# Finding the crossover radius from erased marks

Dear colleague,

Your counts of erased marks determine the radius at which erasure passes from growth-dominated to nucleation-dominated, and they do so without a measured growth speed. The arrival times then add the growth speed and the nucleation rate.

## The data and the question

The system is a model amorphous mark of the Ag–In–Sb–Te optical-disc kind, taken as a sphere with a crystalline rim. The readings below were made for this exercise and rounded as data are. At each radius $R_i$, $N=$ 400 marks were erased at one fixed temperature. The count $k_i$ gives the marks that ended without an internal grain, and $t_i$ is the mean time at which the rim front reached the centre in those marks.

| $R_i$ (nm) | $k_i$ | $t_i$ (ns) |
|---|---|---|
| 60 | 356 | 34.9 |
| 80 | 290 | 43.7 |
| 100 | 171 | 53.9 |
| 120 | 76 | 62.8 |

Each $t_i$ has a standard error $\sigma_t=$ 0.5 ns. The clock starts an unknown constant delay $t_d$ before crystallisation begins. All radii share one calibration factor, with a relative standard uncertainty $\sigma_s=$ 2%. Wanted are the growth speed $u$, the nucleation rate $I$ per volume and time, the crossover radius $R_c$, and their errors.

## From one nucleus to the survival law

I take $u$ and $I$ as constant from the start of crystallisation, growth as isotropic, nuclei as points, and nucleation as a Poisson process in the amorphous volume. Let $t$ run from that start. As long as no nucleus has formed, the rim leaves an amorphous sphere of radius $R-ut$. The probability per time of a first nucleus is therefore $I\,\tfrac{4\pi}{3}(R-ut)^3$, and the probability that none forms before the rim closes is

$$
P(R)=\exp\left[-I\int_0^{R/u}\frac{4\pi}{3}(R-ut)^3\,dt\right]
=\exp\left[-\frac{\pi I R^4}{3u}\right].
$$

This is also the probability that the centre stays amorphous until the rim arrives. A first nucleus at distance $r$ from the centre and time $t'$ lies ahead of the rim, so $r<R-ut'$. Its front would reach the centre at $t'+r/u<R/u$. Another internal grain can take the centre earlier, but the rim cannot. Your count of marks without internal grains is thus a count of surviving centres.

With $\beta=\pi I/(3u)$ the law reads $P=e^{-\beta R^4}$. I define the crossover by an exponent of one, $P(R_c)=1/e$:

$$
R_c=\beta^{-1/4}=\left(\frac{3u}{\pi I}\right)^{1/4}.
$$

Smaller marks are called growth-dominated, larger ones nucleation-dominated. If you prefer the radius of equal odds, $P=1/2$, it is $(\ln 2)^{1/4}R_c$.

## Inferring the parameters

**Counts.** The marks are independent and correctly classified, so each $k_i$ is binomial with probability $p_i=e^{-\beta x_i}$, where $x_i=R_i^4$. Apart from a constant, the log-likelihood is

$$
\ln L=\sum_i\left[-k_i\beta x_i+(N-k_i)\ln\left(1-e^{-\beta x_i}\right)\right].
$$

Setting its derivative $S$ to zero gives

$$
S(\beta)=\sum_i x_i\left[\frac{N-k_i}{e^{\beta x_i}-1}-k_i\right]=0 .
$$

For these counts $S$ falls steadily from $+\infty$ at $\beta\to0$ to a negative limit, so there is one root. It gives $\beta=$ 8.21 × 10²⁷ m⁻⁴ and

$$R_c=\beta^{-1/4},$$

which is 105 nm. The radius of equal odds is 95.9 nm.

The fitted counts $Np_i$ are 359.6, 285.8, 176.1 and 73.0, in the order of the table. Each observed count lies within one binomial standard deviation $\sqrt{Np_i(1-p_i)}$ of its fitted value.

The fit of the survival law to the counts is plotted as $P(R)=e^{-\beta R^4}$ against the mark radius, with $\beta$ held at its fitted value, together with the observed fractions $k_i/N$. The curve follows the four points closely and falls to $1/e$ at $R_c$, between the measured radii of 100 nm and 120 nm.

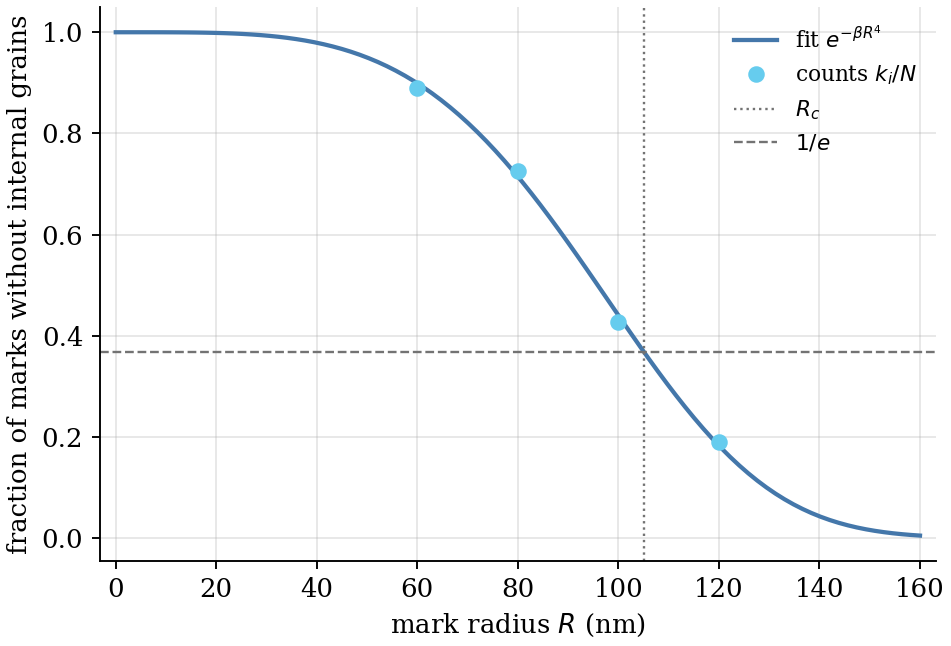

**Times.** In a mark without internal grains the rim arrives at $t_i=t_d+R_i/u$. With $\bar R$ the mean of the four radii and $Q=\sum_i(R_i-\bar R)^2$, least squares gives

$$
\frac1u=\frac{\sum_i(R_i-\bar R)\,t_i}{Q},\qquad t_d=\bar t-\frac{\bar R}{u}.
$$

Hence $u=$ 2.13 m/s and $t_d=$ 6.6 ns. Dividing a single time into its radius would have put the delay into $u$; the slope removes it.

**Both together.** The definition of $\beta$ now yields

$$
I=\frac{3u\beta}{\pi},
$$

or 1.67 × 10²⁸ m⁻³ s⁻¹.

## How the errors carry through

I work to first order in the errors and evaluate the coefficients at the fitted parameters.

**Counting error.** A change $\delta k_i$ shifts the root of $S$. Since $\partial S/\partial k_i=-x_i/(1-p_i)$,

$$
\delta\beta=-\frac1J\sum_i\frac{x_i}{1-p_i}\,\delta k_i,\qquad
J=\sum_i\frac{N x_i^2}{e^{\beta x_i}-1}.
$$

Here $J$ is $-\partial S/\partial\beta$ with each $k_i$ replaced by its expectation $Np_i$. The binomial variance of $k_i$ is $Np_i(1-p_i)$. Inserting it makes the sum of squares equal to $J$, so the variance of $\beta$ is $J/J^2=1/J$. The relative counting error is

$$
\rho_\beta=\frac{1}{\beta\sqrt J},
$$

which is 4.0%. The fourth root passes on a quarter of it, 1.0%, to $R_c$.

**Timing error.** For independent timing errors the slope has standard error $\sigma_t/\sqrt Q$. The relative error of $u$ from this source is $\rho_u=u\sigma_t/\sqrt Q$, or 2.4%. The delay has standard error $\sigma_t\sqrt{1/4+\bar R^2/Q}$, or 1.0 ns.

**Calibration error.** Multiply every radius by $1+\varepsilon$. The fitted products $\beta R_i^4$ stay the same, so $\beta$ changes by the factor $(1+\varepsilon)^{-4}$, while $R_c$ and $u$ change by $1+\varepsilon$. Because $I\propto u\beta$, the nucleation rate changes by $(1+\varepsilon)^{-3}$.

Taking the counting, timing and calibration errors as independent of one another, I obtain

$$
\left(\frac{\sigma_{R_c}}{R_c}\right)^2=\frac{\rho_\beta^2}{16}+\sigma_s^2,\qquad
\left(\frac{\sigma_u}{u}\right)^2=\rho_u^2+\sigma_s^2,
$$

$$
\left(\frac{\sigma_I}{I}\right)^2=\rho_\beta^2+\rho_u^2+9\sigma_s^2 .
$$

The coefficient 9 comes from adding the calibration shifts $-4\varepsilon$ and $+\varepsilon$ before squaring. Treating the total errors of $\beta$ and $u$ as independent would give $16+1=17$ instead.

| Quantity | Inferred value | Standard error |
|---|---|---|
| $R_c$ (nm) | 105 | 2.3 |
| $u$ (m/s) | 2.13 | 0.066 |
| $I$ (m⁻³ s⁻¹) | 1.67 × 10²⁸ | 1.3 × 10²⁷ |

These values belong to the model mark and its made-up readings.

## What to measure next

For both $R_c$ and $I$ the calibration term exceeds the combined counting and timing terms. A better radius standard therefore comes before more marks.

Should you then want a smaller counting error, put $y=\beta R^4$. At one radius, $N$ marks contribute $Ny^2/(e^y-1)$ to $\beta^2J$. The maximum of this contribution satisfies

$$
y=2\left(1-e^{-y}\right),\qquad y>0,
$$

with the root $y=$ 1.59. The best single radius is $y^{1/4}R_c$, here 118 nm. Placing all 1600 marks there would lower $\rho_\beta$ from 4.0% to 3.1%. The price is twofold. A single count fixes $\beta$ and leaves no second count to test the $R^4$ law. A single mean time gives only the sum $t_d+R/u$, so $u$, and with it $I=3u\beta/\pi$, still needs arrival times from at least one other radius.